## The plasma meniscus of an oxygen ion source at 50 kV

The plasma meniscus is the boundary between the neutral plasma of an ion source and the region of positive space charge through which the ions are accelerated. The plasma sets the current density that arrives at this boundary. The voltage and the width of the space-charge region set the current density that leaves it. The meniscus is at rest where the two are equal.

### Problem

A microwave discharge in oxygen delivers ions to a circular aperture of radius $a=5\ \mathrm{mm}$ in a plane source electrode. A plane extraction electrode stands a distance $D=22\ \mathrm{mm}$ downstream and is held at $V=50\ \mathrm{kV}$ below the potential of the plasma boundary. The discharge is represented by a model plasma with an assumed electron temperature $kT_e=5\ \mathrm{eV}$ and an assumed density $n_s=3 \times 10^{17}\ \mathrm{m^{-3}}$ at the sheath edge, so the numerical results are those of this model. The ion masses are $M_1=16\ \mathrm{amu}$ for $\mathrm{O^+}$ and $M_2=32\ \mathrm{amu}$ for $\mathrm{O_2^+}$. Unless stated otherwise, all ions are $\mathrm{O^+}$.

Use the following premises.

1. The flow is one-dimensional, electrostatic and nonrelativistic. The meniscus is treated as a plane parallel to the electrodes. The source electrode marks a reference plane and fixes the emitting area $\pi a^2$, but does not enter the boundary conditions. The extraction electrode is an equipotential plane that emits no particles.
2. The ions are cold and singly charged. In the gap they undergo no collisions, and no ions are created or lost.
3. The electrons follow a Boltzmann distribution at temperature $T_e$. The microwave field sustains the plasma and exerts no force in the gap.
4. At the sheath edge the electron and ion densities both equal $n_s$ and the electric field is zero. All ions enter with the same kinetic energy, the least for which a sheath can form.
5. The values of $n_s$ and $T_e$ are independent of the extraction voltage and of the position of the meniscus.

**(a)** Find the speed at which the ions enter the sheath, the Debye length at the sheath edge, and the ion current.

**(b)** Omit the electrons and the entry speed of the ions from the space charge in the gap. Derive the equilibrium distance $d$ between the meniscus and the extraction electrode, and locate the meniscus relative to the aperture.

**(c)** Show that a displaced meniscus returns to this position, and find the time constant.

**(d)** Find the density that puts the meniscus in the aperture plane at the given voltage, and the voltage that does so at the given density. Which densities keep it within $\Delta=0.5\ \mathrm{mm}$ of that plane at the given voltage?

**(e)** Find the gap and the current for a plasma of $\mathrm{O_2^+}$, and for a mixture in which $\mathrm{O^+}$ makes up an assumed fraction $f=0.6$ of the ion density at the sheath edge.

**(f)** Restore the electrons and the entry speed, and find how much the gap changes.

### Solution

SI units are used, with $e$ the elementary charge, $k$ Boltzmann's constant and $\varepsilon_0$ the vacuum permittivity. The coordinate $x$ points downstream. The electrostatic potential $\phi$ is zero at the sheath edge, and $U=-\phi$ is the potential drop, which rises from $0$ to $V$ across the gap. With these signs the field is $E_x=dU/dx$, and Poisson's equation reads $d^2U/dx^2=\rho/\varepsilon_0$, where $\rho$ is the charge density.

#### (a) The current supplied by the plasma

Let ions of mass $M$ enter the sheath with speed $u_0$. Their density $n_i$ and speed $v$ at a point where the drop is $U$ follow from conservation of flux and of energy:

$$
n_i v=n_s u_0,\qquad \tfrac12 Mv^2=\tfrac12 Mu_0^2+eU .
$$

The electron density is $n_e=n_s\exp(-eU/kT_e)$. Eliminating $v$ and inserting $\rho=e(n_i-n_e)$ in Poisson's equation gives

$$
\frac{d^2U}{dx^2}=\frac{en_s}{\varepsilon_0}\left[\left(1+\frac{2eU}{Mu_0^2}\right)^{-1/2}-\exp\left(-\frac{eU}{kT_e}\right)\right]. \tag{1}
$$

Near the sheath edge $U$ is small, and to first order the bracket equals $eU/kT_e-eU/Mu_0^2$. Hence

$$
\frac{d^2U}{dx^2}=\frac{1}{L^2}\left(1-\frac{kT_e}{Mu_0^2}\right)U,\qquad L=\left(\frac{\varepsilon_0kT_e}{n_se^2}\right)^{1/2}, \tag{2}
$$

where $L$ is the Debye length formed with the density at the sheath edge. Multiply by $dU/dx$ and integrate from the edge, where $U$ and $dU/dx$ vanish. To leading order,

$$
\left(\frac{dU}{dx}\right)^2=\frac{1}{L^2}\left(1-\frac{kT_e}{Mu_0^2}\right)U^2 .
$$

The left side cannot be negative, so a sheath requires $Mu_0^2\ge kT_e$. This is the Bohm criterion. By premise 4 the equality holds: the ions enter with kinetic energy $kT_e/2$, and their speed and current density are

$$
u_B=\left(\frac{kT_e}{M}\right)^{1/2},\qquad J_B=en_su_B . \tag{3}
$$

For $\mathrm{O^+}$ the data give

$$
u_B=\left(\frac{8.011 × 10⁻¹⁹\ \mathrm{J}}{2.657 × 10⁻²⁶\ \mathrm{kg}}\right)^{1/2}=5490\ \mathrm{m\,s^{-1}},
$$

$$
J_B=(1.602 × 10⁻¹⁹\ \mathrm{C})(3 × 10¹⁷\ \mathrm{m^{-3}})(5490\ \mathrm{m\,s^{-1}})=264\ \mathrm{A\,m^{-2}} .
$$

The aperture has the area $\pi a^2=7.85 \times 10^{-5}\ \mathrm{m^2}$, so the ion current is $I=\pi a^2J_B=20.7\ \mathrm{mA}$. By premise 5 this current does not depend on the extraction voltage. The Debye length is

$$
L=\left[\frac{(8.854 × 10⁻¹²\ \mathrm{C\,V^{-1}\,m^{-1}})(8.011 × 10⁻¹⁹\ \mathrm{J})}{(3 × 10¹⁷\ \mathrm{m^{-3}})(1.602 × 10⁻¹⁹\ \mathrm{C})^2}\right]^{1/2}=3.035 × 10⁻⁵\ \mathrm{m},
$$

where the units in the bracket reduce to $\mathrm{m^2}$ because $1\ \mathrm{J}=1\ \mathrm{C\,V}$.

#### (b) The equilibrium gap

The voltage in units of the electron temperature is

$$
\eta_V=\frac{eV}{kT_e}=10000 .
$$

Where $eU\gg kT_e$, the electron term of Eq. (1) is exponentially small and the energy gained by an ion far exceeds its entry energy. In this part these limiting forms are used across the whole gap; part (f) finds the resulting error.

Place the meniscus at $x=0$ and the extraction electrode at $x=s$, with $s$ as yet arbitrary. Ions that start from rest have the speed $v=(2eU/M)^{1/2}$, and a current density $J$ carries the charge density $\rho=J/v$. Poisson's equation becomes

$$
\frac{d^2U}{dx^2}=\frac{J}{\varepsilon_0}\left(\frac{M}{2eU}\right)^{1/2}. \tag{4}
$$

Multiplying by $dU/dx$ and integrating, with $U=dU/dx=0$ at $x=0$, gives

$$
\left(\frac{dU}{dx}\right)^2=4\left(\frac{J}{\varepsilon_0}\right)\left(\frac{M}{2e}\right)^{1/2}U^{1/2}.
$$

Take the positive root, separate the variables and integrate again:

$$
\frac43\,U^{3/4}=2\left(\frac{J}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}x .
$$

The condition $U(s)=V$ fixes both the profile and the current density:

$$
U=V\left(\frac{x}{s}\right)^{4/3},\qquad J_{CL}(s)=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}}{s^2}. \tag{5}
$$

This is the planar Child–Langmuir law. The voltage is imposed from outside and the current density is imposed by the plasma, so the quantity left free to satisfy Eq. (5) is the width $s$. Its equilibrium value $d$ obeys $J_{CL}(d)=J_B$, or

$$
\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}}{d^2}=en_s\left(\frac{kT_e}{M}\right)^{1/2}.
$$

Both sides are proportional to $M^{-1/2}$, and the ion mass cancels. Solving for $d^2$ and collecting the factors that make up $L^2$,

$$
d^2=\frac{4\sqrt2}{9}\,\frac{\varepsilon_0kT_e}{n_se^2}\left(\frac{eV}{kT_e}\right)^{3/2}=\frac29\,L^2\,(2\eta_V)^{3/2}.
$$

The equilibrium gap is therefore

$$
\boxed{\,d=\frac{\sqrt2}{3}\,L\left(\frac{2e}{kT_e}\,V\right)^{3/4}}\tag{6}
$$

under premises 1 to 5 and for $eV\gg kT_e$. With the numbers of the problem,

$$
d=\frac{\sqrt2}{3}\,(3.035 × 10⁻⁵\ \mathrm{m})(20000)^{3/4}=24.06\ \mathrm{mm},
$$

which is 793 Debye lengths. As a check, the ions reach the extraction electrode with the speed $v_f=(2e/M)^{1/2}\,V^{1/2}=7.77 \times 10^{5}\ \mathrm{m\,s^{-1}}$, and Eq. (5) in the form $J_{CL}=\tfrac49\varepsilon_0v_fV/d^2$ returns $264\ \mathrm{A\,m^{-2}}$, the current density of part (a). The field rises from zero at the meniscus to $\tfrac43(V/d)=2.77\ \mathrm{kV\,mm^{-1}}$ at the electrode.

Define the displacement $\delta=d-D$, the distance by which the meniscus lies upstream of the aperture plane. The meniscus is called recessed for $\delta>0$, protruding for $\delta<0$ and matched for $\delta=0$. Here

$$
\delta=24.06\ \mathrm{mm}-22\ \mathrm{mm}=2.06\ \mathrm{mm},
$$

so the meniscus is recessed into the source. A gap of width $D$ would carry $J_{CL}(D)=316\ \mathrm{A\,m^{-2}}$, which is more than the plasma supplies.

#### (c) Return to equilibrium

Let the width $s$ vary with time at fixed $V$. Two further premises are needed: the plasma upstream keeps its density $n_s$ and drift speed $u_B$, and the motion is slow enough for Eq. (5) to hold at each instant.

When $s$ increases, the boundary moves upstream against the ion drift, and the ions cross it with the relative speed $u_B+ds/dt$. The current that crosses the boundary is the current that the gap carries away. Since $J_{CL}(s)=J_Bd^2/s^2$,

$$
en_s\left(u_B+\frac{ds}{dt}\right)=en_su_B\,\frac{d^2}{s^2},\qquad\text{or}\qquad \frac{ds}{dt}=u_B\left(\frac{d^2}{s^2}-1\right). \tag{7}
$$

For $s<d$ the gap removes ions faster than the drift supplies them, and the boundary retreats. For $s>d$ the supply exceeds the removal, and the boundary advances. In both cases $s$ moves toward $d$, so the equilibrium is stable within the planar model.

Put $s=d+\sigma$ with $|\sigma|\ll d$. To first order Eq. (7) becomes $d\sigma/dt=-2u_B\sigma/d$, and the displacement decays as $\exp(-t/\tau)$ with

$$
\tau=\frac{d}{2u_B}=\frac{0.0241\ \mathrm{m}}{2\,(5490\ \mathrm{m\,s^{-1}})}=2.19 × 10⁻⁶\ \mathrm{s}.
$$

The premise of slow motion requires an ion to cross the gap in a time short compared with $\tau$. The profile in Eq. (5) gives $v=v_f(x/d)^{2/3}$, so the transit time is

$$
t_{\mathrm{tr}}=\int_0^d\frac{dx}{v_f\,(x/d)^{2/3}}=\frac{3d}{v_f}=9.30 × 10⁻⁸\ \mathrm{s}.
$$

The ratio $t_{\mathrm{tr}}/\tau=6u_B/v_f=6/\sqrt{2\eta_V}$ equals 0.0424. The transit takes less than a tenth of the time constant, consistent with the premise.

#### (d) Matching the meniscus to the aperture

Since $L\propto(T_e/n_s)^{1/2}$, Eq. (6) gives $d\propto n_s^{-1/2}\,T_e^{-1/4}\,V^{3/4}$. For small changes,

$$
\frac{\Delta d}{d}=-\frac12\frac{\Delta n_s}{n_s}-\frac14\frac{\Delta T_e}{T_e}+\frac34\frac{\Delta V}{V}. \tag{8}
$$

A denser or hotter plasma pushes the meniscus toward the extraction electrode, and a higher voltage drives it back into the source. At fixed temperature the meniscus stays in place if $n_s$ varies as $V^{3/2}$.

At fixed $V$ and $T_e$ the condition $d=D$ is met by the density

$$
n_m=n_s\left(\frac dD\right)^2=(3 × 10¹⁷\ \mathrm{m^{-3}})\left(\frac{24.06\ \mathrm{mm}}{22\ \mathrm{mm}}\right)^2=3.59 × 10¹⁷\ \mathrm{m^{-3}} .
$$

The current is then the Child–Langmuir current of the electrode gap,

$$
I_m=\pi a^2J_{CL}(D)=\frac{4\pi}{9}\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}V^{3/2}\left(\frac aD\right)^2=24.8\ \mathrm{mA}.
$$

At fixed $n_s$ and $T_e$ the same condition is met by the voltage

$$
V_m=V\left(\frac Dd\right)^{4/3}=(50\ \mathrm{kV})\left(\frac{22\ \mathrm{mm}}{24.06\ \mathrm{mm}}\right)^{4/3}=44.4\ \mathrm{kV}.
$$

Matching by density keeps the ion energy and raises the current. Matching by voltage lowers the ion energy and leaves the current at $20.7\ \mathrm{mA}$.

At the given voltage a density $n$ produces the gap $D(n_m/n)^{1/2}$. The requirement that this gap lie between $D-\Delta$ and $D+\Delta$ becomes

$$
\left(\frac{D}{D+\Delta}\right)^2\le\frac{n}{n_m}\le\left(\frac{D}{D-\Delta}\right)^2 .
$$

The density must lie between $3.43 \times 10^{17}\ \mathrm{m^{-3}}$ and $3.76 \times 10^{17}\ \mathrm{m^{-3}}$, that is, from 4.4% below to 4.7% above the matched value.

#### (e) Molecular ions and mixtures

Equation (6) contains no mass, so a plasma of $\mathrm{O_2^+}$ with the same $n_s$ and $T_e$ has the same gap. Its Bohm speed and its current are smaller by the factor $(M_1/M_2)^{1/2}=1/\sqrt2$.

For a mixture, let species $j$ have mass $M_j$ and edge density $n_j$, with $n_1=fn_s$ and $n_2=(1-f)n_s$. The ion term of Eq. (1) depends on the mass through the entry energy $Mu_0^2/2$, which by premise 4 is common to both species. The two ion terms therefore add up to that of a single species of density $n_s$, and the Bohm criterion again fixes the entry energy at $kT_e/2$. Each species carries the current density

$$
J_j=en_j\left(\frac{kT_e}{M_j}\right)^{1/2}.
$$

The charge densities of the species add in Eq. (4), so $J\sqrt M$ is replaced there by $\sum_jJ_j\sqrt{M_j}$. The integration is unchanged and gives

$$
d^2=\frac49\,\frac{\varepsilon_0\sqrt{2e}\;V^{3/2}}{\sum_jJ_j\sqrt{M_j}},\qquad \sum_jJ_j\sqrt{M_j}=en_s\sqrt{kT_e}. \tag{9}
$$

The sum does not depend on $f$, and Eq. (6) holds for every composition. A heavier ion is supplied at a lower rate, but it crosses the gap more slowly by the same factor and contributes the same space charge.

The total current density does depend on composition:

$$
J=J_1+J_2=en_s\left(\frac{kT_e}{M_1}\right)^{1/2}\left[f+(1-f)\left(\frac{M_1}{M_2}\right)^{1/2}\right].
$$

So does the number of oxygen atoms carried per elementary charge, $\nu=1+J_2/(J_1+J_2)$. In the table the gap is evaluated from the first of Eqs. (9) with the currents of each plasma.

| Plasma | $J$ ($\mathrm{A\,m^{-2}}$) | $I$ (mA) | $\nu$ | $d$ (mm) |
|---|---|---|---|---|
| $\mathrm{O^+}$ | 264 | 20.7 | 1 | 24.06 |
| Mixture, $f=0.6$ | 233 | 18.3 | 1.32 | 24.06 |
| $\mathrm{O_2^+}$ | 187 | 14.7 | 2 | 24.06 |

In the mixture, $\mathrm{O^+}$ carries 68.0% of the current, more than its share of the density, because it enters faster. A change of composition at fixed $n_s$ and $T_e$ alters the current and the atom flux without moving the meniscus. For this mixture, the atom dose delivered by the unseparated beam is 1.32 times the dose obtained by counting one atom per elementary charge.

#### (f) The effect of the electrons and the entry speed

Return to Eq. (1) with $Mu_0^2=kT_e$, and introduce $\eta=eU/kT_e$ and $\xi=x/L$:

$$
\frac{d^2\eta}{d\xi^2}=(1+2\eta)^{-1/2}-\exp(-\eta). \tag{10}
$$

Neither this equation nor its boundary conditions contain the ion mass, so the cancellation of the mass does not rest on the omissions made in part (b). Multiplying by $d\eta/d\xi$ and integrating from the sheath edge gives

$$
\left(\frac{d\eta}{d\xi}\right)^2=G(\eta),\qquad G(\eta)=2\left[\sqrt{1+2\eta}-1\right]-2\left[1-\exp(-\eta)\right]. \tag{11}
$$

The first bracket comes from the ions and the second from the electrons. The right side of Eq. (10) is positive for $\eta>0$, because $\exp(2\eta)>1+2\eta$. Hence $G$ is positive there and the potential drop grows monotonically.

For small $\eta$ the linear and quadratic terms of $G$ cancel, leaving $G\simeq\tfrac23\eta^3$. The distance $\int d\eta/\sqrt G$ then diverges at $\eta=0$: the solution merges into the plasma asymptotically, and a convention is needed to locate the meniscus. Take it to be the plane $\eta=1$, where the electron density has fallen to $n_s\exp(-1)$. The gap is then

$$
d_{\mathrm{full}}=L\int_1^{\eta_V}\frac{d\eta}{\sqrt{G(\eta)}}. \tag{12}
$$

For large $\eta$, $G=2\sqrt{2\eta}-4+O(\eta^{-1/2})$, so that

$$
\frac{1}{\sqrt G}=\frac{1}{\sqrt2}\left[(2\eta)^{-1/4}+(2\eta)^{-3/4}\right]+O(\eta^{-5/4}).
$$

The remainder has a convergent integral at infinity. Integration term by term therefore gives

$$
\frac{d_{\mathrm{full}}}{L}=\frac{\sqrt2}{3}(2\eta_V)^{3/4}+\sqrt2\,(2\eta_V)^{1/4}+O(1),
$$

where the last term stays bounded as $\eta_V\to\infty$ and contains the dependence on the lower limit. The first term is Eq. (6). Dividing the second by the first gives the leading relative correction,

$$
\frac{d_{\mathrm{full}}-d}{d}\simeq\frac{3}{\sqrt{2\eta_V}}=\frac{3}{\sqrt2}\left(\frac{kT_e}{eV}\right)^{1/2}. \tag{13}
$$

This correction comes from the constant $-4$ in $G$, to which the two brackets of Eq. (11) contribute equally. The entry speed lowers the ion density and the electrons cancel part of the ion charge, so each of them widens the gap.

At $50\ \mathrm{kV}$, Eq. (13) gives a correction of 2.1%. Numerical integration of Eq. (12) gives

$$
d_{\mathrm{full}}=809.5\,L=24.57\ \mathrm{mm},
$$

which exceeds $d$ by $0.51\ \mathrm{mm}$, or 2.1%. Placing the meniscus at $\eta=1/2$ instead of $\eta=1$ adds $0.049\ \mathrm{mm}$, about a tenth of this correction.

The widening of the gap by the electrons and the entry speed shifts the matching condition of part (d), as the plot of $d$ and $d_{\mathrm{full}}$ against $n_s$ at $V=50\ \mathrm{kV}$ and $kT_e=5\ \mathrm{eV}$ shows. Both gaps shrink as the density rises, and the meniscus passes from recessed to protruding where a curve crosses $D=22\ \mathrm{mm}$. At the density $n_m$, where $d=D$, the full gap still exceeds $D$ by $0.46\ \mathrm{mm}$, nearly the whole tolerance $\Delta=0.5\ \mathrm{mm}$.

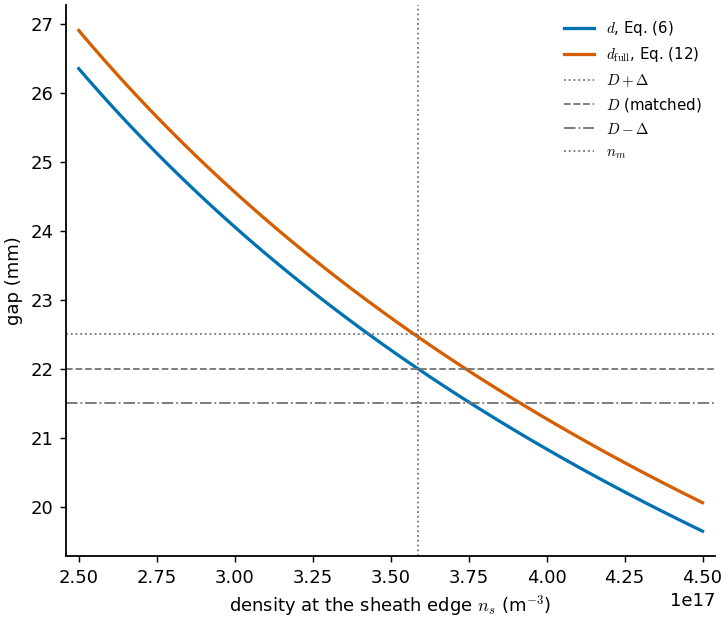

The integral in Eq. (12) does not contain $n_s$, so $d_{\mathrm{full}}$ scales as $n_s^{-1/2}$, as $d$ does. With the electrons and the entry speed retained, the meniscus of the model plasma is recessed by $d_{\mathrm{full}}-D=2.57\ \mathrm{mm}$, and it reaches the aperture plane at the density $n_s(d_{\mathrm{full}}/D)^2=3.74 \times 10^{17}\ \mathrm{m^{-3}}$.